Question: In the Overhauser model, what is "first order" about g(0) = 32/(8 + 3rₛ)²?

My exercise models the conduction electrons of caesium as a uniform, spin-unpolarised gas with an assumed density parameter rₛ = 5.62. The density n follows from (4π/3)R³n = 1, with R = rₛa₀ and a₀ = 0.05292 nm. Two electrons a distance u apart are taken to interact through

V(u) = (e²/4πε₀)[1/u − 3/(2R) + u²/(2R³)] for u < R,

with V = 0 beyond R. The pair distribution for antiparallel spins is taken to be |ψ(u)|², where ψ is the zero-energy s-wave scattering solution, normalised to 1 at large u. I have to

(a) derive the first-order result g(0) = 32/(8 + 3rₛ)²,
(b) evaluate the on-top pair density and the on-top exchange-correlation hole,
(c) average that hole over the coupling constant,
(d) compare (b) with the model solved to all orders.

When I expand g(0) to first order in rₛ, I get a negative number. What should I be expanding?

Answer

Expand 1/ψ(0), then invert and square it.

Conventions

Write the density of ordered pairs as P(u) = n²g(u), so that g → 1 at large u. The exchange-correlation hole is h(u) = n[g(u) − 1], and "on-top" means u = 0. In an unpolarised gas g is the mean of the parallel-spin and antiparallel-spin distributions. The parallel one vanishes at contact by the Pauli principle, so

g(0) = ½|ψ(0)|².

(a) The scattering problem

The potential is that of one electron at the centre of a uniform sphere of radius R and charge +e. With x = u/R it becomes V = (e²/4πε₀R)v(x), where for x < 1

v(x) = 1/x − 3/2 + x²/2 = (1 − x)²(2 + x)/(2x) ≥ 0.

The reduced mass of the pair is m/2, so at zero energy

−(ħ²/m)∇²ψ + Vψ = 0.

Put ψ proportional to w(x)/x. Since a₀ = 4πε₀ħ²/(me²), the ratio of the potential scale e²/(4πε₀R) to the kinetic scale ħ²/(mR²) is R/a₀ = rₛ, and

w″ = rₛv(x)w.   (1)

Choose the regular solution with w(0) = 0 and w′(0) = 1. For x > 1 the potential vanishes, so w is a straight line of slope D = w′(1). The wave function that tends to 1 is therefore ψ = w/(Dx), which gives

ψ(0) = 1/D,  g(0) = 1/(2D²).   (2)

Integrating (1) from 0 to 1 gives

D = 1 + rₛ∫₀¹ v(x)w(x) dx.   (3)

To first order in rₛ, insert the free solution w = x:

D₁ = 1 + rₛ∫₀¹ (1 − 3x/2 + x³/2) dx = 1 + 3rₛ/8.

Then (2) yields

g₁(0) = 1/(2D₁²) = 32/(8 + 3rₛ)².

For small rₛ this reduces to ½(1 − 3rₛ/4). That further expansion is a binomial series in 3rₛ/8, which converges for rₛ < 8/3. Your rₛ lies outside this range, and the linear form gives your negative number, −1.61.

(b) Numbers for the model gas

R = 5.62 × 0.05292 nm = 0.2974 nm
n = 3/(4πR³) = 9.08 nm⁻³
D₁ = 3.107
g₁(0) = 0.0518

The on-top pair density and hole are

P₁(0) = n²g₁(0) = 4.27 nm⁻⁶,
h₁(0) = n[g₁(0) − 1] = −8.61 nm⁻³.

Without interaction D = 1 and g(0) = ½, so the exchange part of the hole is −n/2 = −4.54 nm⁻³. The remainder, n[g₁(0) − ½] = −4.07 nm⁻³, is the correlation part. It comes from the antiparallel pairs, because the parallel ones already have zero contact density.

(c) Coupling-constant average

The adiabatic connection scales the interaction by λ, from 0 to 1, at fixed density. In the model we take V → λV at fixed R, which replaces rₛ by λrₛ in (1). Hence

⟨g₁(0)⟩ = ∫₀¹ 32 dλ/(8 + 3λrₛ)² = 4/(8 + 3rₛ) = 0.161.

The averaged on-top hole is n[⟨g₁(0)⟩ − 1] = −7.62 nm⁻³. It is shallower than the hole at full coupling, since g₁(0) falls monotonically with λ.

(d) All orders in the potential

Because v ≥ 0, equation (1) bends w upward from its initial slope of 1, so w ≥ x. Equation (3) then gives D ≥ D₁: the first-order formula is an upper bound on the model's g(0).

To find D itself, insert w = Σ cₖxᵏ in (1) and match powers of x:

k(k − 1)cₖ = rₛ(cₖ₋₁ − 3cₖ₋₂/2 + cₖ₋₄/2) for k ≥ 2,

with c₁ = 1 and cₖ = 0 for k ≤ 0. Summing through k = 20 gives D = Σ kcₖ = 4.780. As a check, the same polynomial inserted in (3) returns 4.780. From (2),

g(0) = 0.0219,
P(0) = 1.80 nm⁻⁶,
h(0) = −8.88 nm⁻³.

At rₛ = 5.62 the first-order formula thus overestimates the model's on-top pair density by a factor of 2.37. The hole is proportional to 1 − g(0), and both values of g(0) are below 1/10, so the first-order hole is too shallow by 3.1 %.

The first-order g₁(0) lies above the full model's g(0) at every rₛ > 0, as the logarithmic plot shows, with D summed in powers of rₛ until it has converged on the scale of the drawing. Both curves start from the non-interacting value ½ with the same slope and separate as the gas becomes more dilute. At the marked caesium value, rₛ = 5.62, they have fallen to 0.0518 and 0.0219, respectively.

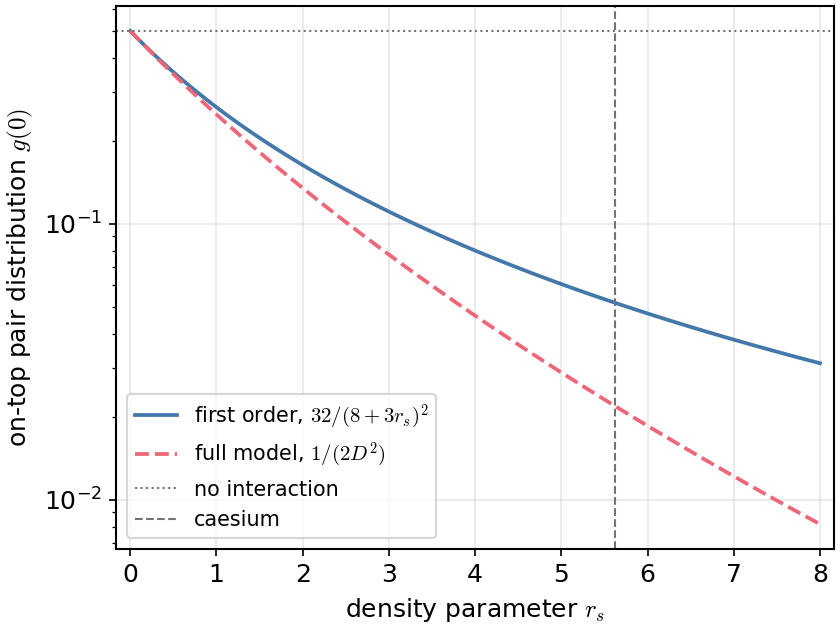

